\textbf{Student.} I have a density correlation between two sites. You claim that it bounds from below the total correlation of the two sites, with no further knowledge of their state. A single expectation value against an entropy: where does such a bound come from?

\textbf{Lecturer.} From the distance between the actual state and the product of its marginals. Let all Hilbert spaces be finite-dimensional, let logarithms be natural, so that entropies are in nats, and set $0\ln 0=0$. For density operators $\rho,\sigma$ define
\begin{equation}
D(\rho\|\sigma)=\mathrm{Tr}\,\rho(\ln\rho-\ln\sigma),\qquad
T=\tfrac12\|\rho-\sigma\|_1,\qquad \|A\|_1=\mathrm{Tr}\sqrt{A^\dagger A},
\end{equation}
with $D=+\infty$ if the support of $\rho$ is not contained in that of $\sigma$. The operator norm $\|X\|$ is the largest singular value of $X$. The first goal is the quantum Pinsker inequality,
\begin{equation}
D(\rho\|\sigma)\ \ge\ \tfrac12\|\rho-\sigma\|_1^2=2T^2 .
\label{pinsker}
\end{equation}

\textbf{Student.} The two operators need not commute. How do you get from $D$ to anything I can calculate with ordinary probabilities?

\textbf{Lecturer.} By a measurement with two outcomes. Take $\sigma$ positive definite first, and $\rho\neq\sigma$, since for $\rho=\sigma$ both sides of \eqref{pinsker} vanish. Split the Hermitian difference into its positive and negative parts,
\begin{equation}
\rho-\sigma=\Delta_+-\Delta_-,\qquad \Delta_\pm\ge0,\qquad \Delta_+\Delta_-=0 .
\end{equation}
The trace of $\rho-\sigma$ is zero, so $\mathrm{Tr}\,\Delta_+=\mathrm{Tr}\,\Delta_-$. The trace norm is the sum of these two traces, hence $\mathrm{Tr}\,\Delta_+=T$. Let $P$ project onto the support of $\Delta_+$, and let $Q=1-P$. With $p=\mathrm{Tr}\,\rho P$ and $q=\mathrm{Tr}\,\sigma P$,
\begin{equation}
p-q=\mathrm{Tr}\,P(\rho-\sigma)=\mathrm{Tr}\,\Delta_+=T .
\label{pq}
\end{equation}
This measurement keeps the whole trace distance.

\textbf{Student.} But it may destroy relative entropy, or create some. You need to show that the binary distributions have no larger relative entropy than the states. Quoting monotonicity would settle it, but I want to see why it holds here.

\textbf{Lecturer.} Two named inequalities suffice. Klein's inequality says $D(\rho\|\omega)\ge0$ for density operators. The Golden--Thompson inequality says $\mathrm{Tr}\,e^{A+B}\le\mathrm{Tr}\,e^Ae^B$ for Hermitian $A,B$. For any Hermitian $K$ define the density operator
\begin{equation}
\omega=\frac{e^{\ln\sigma+K}}{\mathcal N},\qquad \mathcal N=\mathrm{Tr}\,e^{\ln\sigma+K}.
\end{equation}
Insert $\ln\omega=\ln\sigma+K-\ln\mathcal N$ into Klein's inequality:
\begin{equation}
0\le D(\rho\|\omega)=D(\rho\|\sigma)-\mathrm{Tr}\,\rho K+\ln\mathcal N .
\end{equation}
Golden--Thompson with $A=\ln\sigma$ and $B=K$ gives $\mathcal N\le\mathrm{Tr}\,\sigma e^K$. Therefore
\begin{equation}
D(\rho\|\sigma)\ \ge\ \mathrm{Tr}\,\rho K-\ln\mathrm{Tr}\,\sigma e^K .
\label{variational}
\end{equation}

\textbf{Student.} So non-commutativity is handled by Golden--Thompson, and $K$ is still free.

\textbf{Lecturer.} Yes, and we fit it to the measurement. Since $\rho-\sigma$ is nonzero and traceless, $P$ is neither $0$ nor $1$. As $\sigma$ is positive definite, $0<q<1$. For $p<1$ choose
\begin{equation}
K=\ln\frac pq\,P+\ln\frac{1-p}{1-q}\,Q .
\end{equation}
Because $P$ and $Q$ are orthogonal projectors with sum $1$, the exponential acts on the coefficients, and
\begin{equation}
\mathrm{Tr}\,\sigma e^K=\frac pq\,q+\frac{1-p}{1-q}\,(1-q)=1 .
\end{equation}
The logarithm in \eqref{variational} vanishes, and what remains is
\begin{equation}
D(\rho\|\sigma)\ \ge\ d(p\|q),\qquad
d(p\|q)=p\ln\frac pq+(1-p)\ln\frac{1-p}{1-q}.
\label{binary}
\end{equation}

\textbf{Student.} You excluded $p=1$. There the second coefficient of $K$ diverges.

\textbf{Lecturer.} Then take $K=-\ln q\,P+bQ$ with finite real $b$. Now $\mathrm{Tr}\,\rho Q=0$, so $\mathrm{Tr}\,\rho K=-\ln q$, while $\mathrm{Tr}\,\sigma e^K=1+(1-q)e^b$. The limit $b\to-\infty$ in \eqref{variational} gives $D(\rho\|\sigma)\ge-\ln q=d(1\|q)$, which is \eqref{binary} at $p=1$.

\textbf{Student.} That leaves a statement about two numbers. Where does the factor 2 in $2T^2$ come from?

\textbf{Lecturer.} From the largest variance of a binary variable. Differentiate at fixed $p$:
\begin{equation}
\frac{\partial}{\partial x}d(p\|x)=-\frac px+\frac{1-p}{1-x}=\frac{x-p}{x(1-x)} .
\end{equation}
Since $d(p\|p)=0$, integration from $q$ to $p$ yields
\begin{equation}
d(p\|q)=\int_q^p\frac{p-x}{x(1-x)}\,dx .
\end{equation}
For $p=1$ the integrand reduces to $1/x$, and the formula returns $-\ln q$. By \eqref{pq} we have $q<p$, so the numerator is non-negative. Also $x(1-x)=\tfrac14-(x-\tfrac12)^2\le\tfrac14$. Hence
\begin{equation}
d(p\|q)\ \ge\ 4\int_q^p(p-x)\,dx=2(p-q)^2=2T^2 .
\end{equation}
Together with \eqref{binary} this proves \eqref{pinsker} for positive definite $\sigma$.

\textbf{Student.} A marginal can have zero eigenvalues, and then the product of marginals is not positive definite.

\textbf{Lecturer.} If the support of $\rho$ is not contained in that of $\sigma$, the left side of \eqref{pinsker} is infinite and nothing is left to prove. Otherwise mix in the identity. In dimension $m$ let
\begin{equation}
\sigma_\varepsilon=(1-\varepsilon)\sigma+\varepsilon\,\frac{1}{m},\qquad 0<\varepsilon<1 .
\end{equation}
This operator is positive definite and has the eigenvectors of $\sigma$. Eigenvectors in the kernel of $\sigma$ carry no weight in $\rho$, and on the others the logarithms of the eigenvalues converge as $\varepsilon\to0$. So $D(\rho\|\sigma_\varepsilon)\to D(\rho\|\sigma)$. The trace norm is continuous, and \eqref{pinsker} survives the limit.

\textbf{Student.} Fine. Now connect this to correlations.

\textbf{Lecturer.} Let $\rho_{AB}$ have marginals $\rho_A,\rho_B$, let $S(\rho)=-\mathrm{Tr}\,\rho\ln\rho$, and define the mutual information
\begin{equation}
I(A{:}B)=S(\rho_A)+S(\rho_B)-S(\rho_{AB}).
\end{equation}
If $\Pi$ projects onto the kernel of $\rho_A$, then $\mathrm{Tr}\,\rho_{AB}(\Pi\otimes1)=\mathrm{Tr}\,\rho_A\Pi=0$, and the same holds for $B$. Thus $\rho_{AB}$ lives on the support of $\rho_A\otimes\rho_B$. There
\begin{equation}
\ln(\rho_A\otimes\rho_B)=\ln\rho_A\otimes1+1\otimes\ln\rho_B ,
\end{equation}
and taking the expectation value in $\rho_{AB}$ gives $-S(\rho_A)-S(\rho_B)$. Consequently
\begin{equation}
I(A{:}B)=D(\rho_{AB}\|\rho_A\otimes\rho_B)\ \ge\ \tfrac12\|\rho_{AB}-\rho_A\otimes\rho_B\|_1^2 .
\label{mi}
\end{equation}

\textbf{Student.} My correlator is one number, though, and the trace norm needs the full state.

\textbf{Lecturer.} The number bounds the norm. For nonzero local operators $X$ on $A$ and $Y$ on $B$, let
\begin{equation}
C=\langle XY\rangle-\langle X\rangle\langle Y\rangle
=\mathrm{Tr}\,\Delta\,(X\otimes Y),\qquad \Delta=\rho_{AB}-\rho_A\otimes\rho_B .
\end{equation}
The second form holds because the product state factorises the expectation value. Let $\Delta$ have eigenvalues $\delta_k$ and orthonormal eigenvectors $|k\rangle$. Then
\begin{equation}
|C|=\Big|\sum_k\delta_k\langle k|X\otimes Y|k\rangle\Big|
\le\|X\otimes Y\|\sum_k|\delta_k|\le\|X\|\,\|Y\|\,\|\Delta\|_1 .
\end{equation}
Solve for $\|\Delta\|_1$ and insert it into \eqref{mi}:
\begin{equation}
\boxed{\,I(A{:}B)\ \ge\ \frac{|\langle XY\rangle-\langle X\rangle\langle Y\rangle|^2}{2\,\|X\|^2\|Y\|^2}\,}
\label{main}
\end{equation}
For Hermitian $X$ and $Y$ the correlator is real and the modulus signs can be dropped.

\textbf{Student.} Perhaps a cleverer proof would replace the prefactor $\tfrac12$ by something larger.

\textbf{Lecturer.} A counterexample rules that out. Take two classical bits with values $x,y=\pm1$ and probabilities $(1+cxy)/4$, where $0<c<1$. The marginals are uniform, the norms are 1 and $C=c$. Summing the four outcomes gives
\begin{equation}
I=\tfrac12\big[(1+c)\ln(1+c)+(1-c)\ln(1-c)\big],\qquad
\lim_{c\to0}\frac{I}{c^2}=\frac12 .
\end{equation}
Any larger constant would violate this limit at small $c$.

The limit $I/c^2\to\tfrac12$ is the step that fixes the prefactor, and the figure shows it by plotting $I/c^2$ for the two bits, with uniform marginals, against $c$. The curve stays above the line at $\tfrac12$ and comes down to it as $c\to0$. A line drawn any higher would lie above the curve at small $c$.

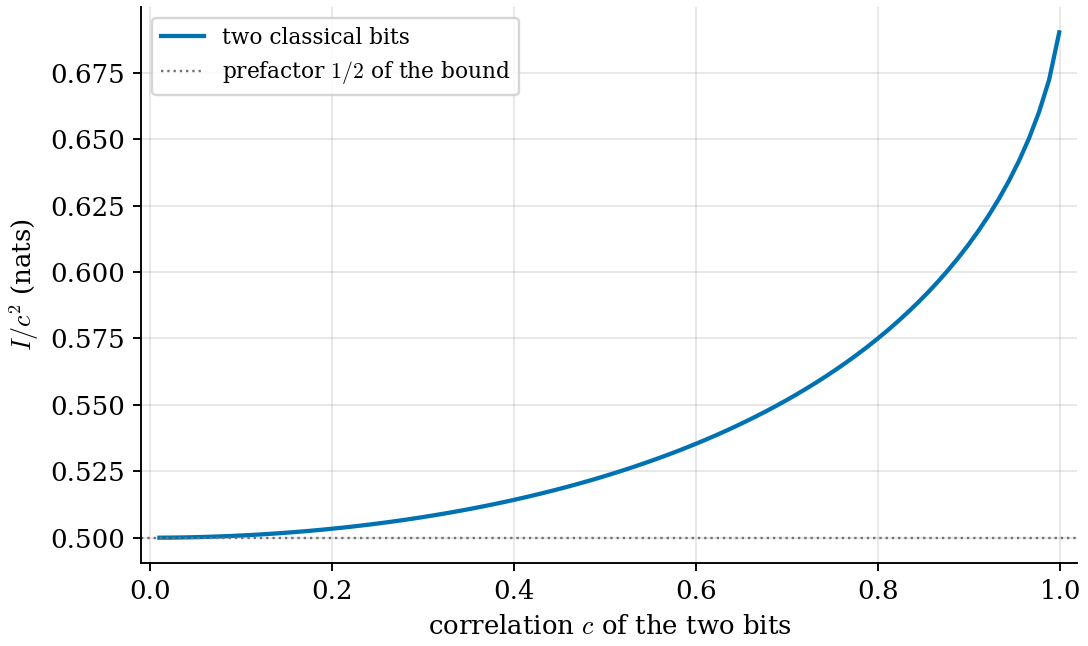

\textbf{Student.} The right side of \eqref{main} still looks arbitrary. If I add a constant to $X$, its norm changes, but the physics does not.

\textbf{Lecturer.} The correlator does not change either. For real $x_0$,
\begin{equation}
\langle(X-x_0)Y\rangle-\langle X-x_0\rangle\langle Y\rangle=\langle XY\rangle-\langle X\rangle\langle Y\rangle .
\end{equation}
So choose the shift with the smallest norm. For Hermitian $X$ with extreme eigenvalues $x_{\min}$ and $x_{\max}$, the norm of $X-x_0$ is the larger of $|x_{\max}-x_0|$ and $|x_{\min}-x_0|$. It is smallest at the midpoint, where it equals $(x_{\max}-x_{\min})/2$. A site occupation $n$ with eigenvalues 0, 1, 2 has norm 2, but $n-1$ has norm 1. Centring both occupations raises the bound by a factor $2^2\cdot2^2=16$.

\textbf{Student.} Then let us do densities. Take two tunnel-coupled quantum dots in a semiconductor channel, with one orbital each, as a two-site Hubbard model. But electrons are fermions. Where is your tensor product?

\textbf{Lecturer.} In the occupation numbers. Order the modes as $A\!\uparrow,A\!\downarrow,B\!\uparrow,B\!\downarrow$ and identify each ordered Fock state with the product of its occupation states on $A$ and $B$. The site densities then act as $n_A\otimes1$ and $1\otimes n_B$, and $I(A{:}B)$ refers to this factorisation. The Hamiltonian is
\begin{equation}
H=-t\sum_s(a_s^\dagger b_s+b_s^\dagger a_s)+U(n_{A\uparrow}n_{A\downarrow}+n_{B\uparrow}n_{B\downarrow}).
\end{equation}
Let the dots hold exactly two electrons in the thermal state $\rho_{AB}=e^{-\beta H}/Z$ on the two-electron space, with $\beta=1/(k_B\Theta)$ at temperature $\Theta$.

\textbf{Student.} Six states, then. Three are triplets, in which hopping is blocked or cancels, so they have energy 0.

\textbf{Lecturer.} Right. For the rest define
\begin{equation}
|s\rangle=\frac{a_\uparrow^\dagger b_\downarrow^\dagger-a_\downarrow^\dagger b_\uparrow^\dagger}{\sqrt2}|0\rangle,\qquad
|D_\pm\rangle=\frac{a_\uparrow^\dagger a_\downarrow^\dagger\pm b_\uparrow^\dagger b_\downarrow^\dagger}{\sqrt2}|0\rangle .
\end{equation}
Hopping takes each doubly occupied configuration to $-\sqrt2\,t\,|s\rangle$. The two amplitudes cancel in $|D_-\rangle$, which has energy $U$, and add in $|D_+\rangle$, so that
\begin{equation}
H\big|_{\{s,D_+\}}=\begin{pmatrix}0&-2t\\-2t&U\end{pmatrix},\qquad
E_\pm=\frac{U\pm R}{2},\qquad R=\sqrt{U^2+16t^2}.
\end{equation}
An eigenvector $(u,v)$ obeys $-2tv=E_\pm u$. Normalisation gives the weight of $|D_+\rangle$ as $E_\pm^2/(E_\pm^2+4t^2)=(1\pm U/R)/2$. The probability $w$ that one of the dots is doubly occupied is therefore
\begin{equation}
\begin{aligned}
w&=\frac1Z\Big[e^{-\beta U}+\tfrac12\Big(1+\frac UR\Big)e^{-\beta E_+}+\tfrac12\Big(1-\frac UR\Big)e^{-\beta E_-}\Big],\\
Z&=3+e^{-\beta U}+e^{-\beta E_+}+e^{-\beta E_-}.
\end{aligned}
\end{equation}

\textbf{Student.} And the centred densities are $X=n_A-1$ and $Y=n_B-1$. With two electrons in total, $Y=-X$ on every state involved.

\textbf{Lecturer.} Exchange of the dots gives $\langle X\rangle=\langle Y\rangle=0$. Since $X^2$ is 1 on doubly occupied configurations and 0 on the others,
\begin{equation}
C=-\langle X^2\rangle=-w,\qquad I(A{:}B)\ge\frac{w^2}{2}.
\end{equation}

\textbf{Student.} I want to check that against the mutual information itself.

\textbf{Lecturer.} The Hamiltonian conserves the number of electrons of each spin. Tracing out $B$ therefore leaves $\rho_A$ diagonal in its four occupation states. Dot exchange and spin flip make the probabilities of empty and double occupation $w/2$ each, and those of the two single occupations $(1-w)/2$ each. The same holds for $B$. The thermal state has $S(\rho_{AB})=\ln Z+\beta\langle H\rangle$, so
\begin{equation}
\begin{aligned}
I(A{:}B)&=-2w\ln\frac w2-2(1-w)\ln\frac{1-w}2-\ln Z-\beta\langle H\rangle,\\
\langle H\rangle&=\frac{Ue^{-\beta U}+E_+e^{-\beta E_+}+E_-e^{-\beta E_-}}{Z}.
\end{aligned}
\end{equation}

\textbf{Student.} Numbers, please.

\textbf{Lecturer.} Take $\Theta=$ 4 K, an assumed on-site repulsion $U=$ 2 meV and an assumed tunnelling amplitude $t=$ 1 meV. The model gives $w=$ 0.255, so the density correlator is $C=$ −0.255. The bound \eqref{main} then guarantees
\begin{equation}
I(A{:}B)\ \ge\ 0.0326\ \text{nats}.
\end{equation}
The full state of the model has $I(A{:}B)=$ 2.17 nats, which is 66.5 times the guaranteed value. The inequality holds, and its right side required the density correlator and the two operator norms, without the full state.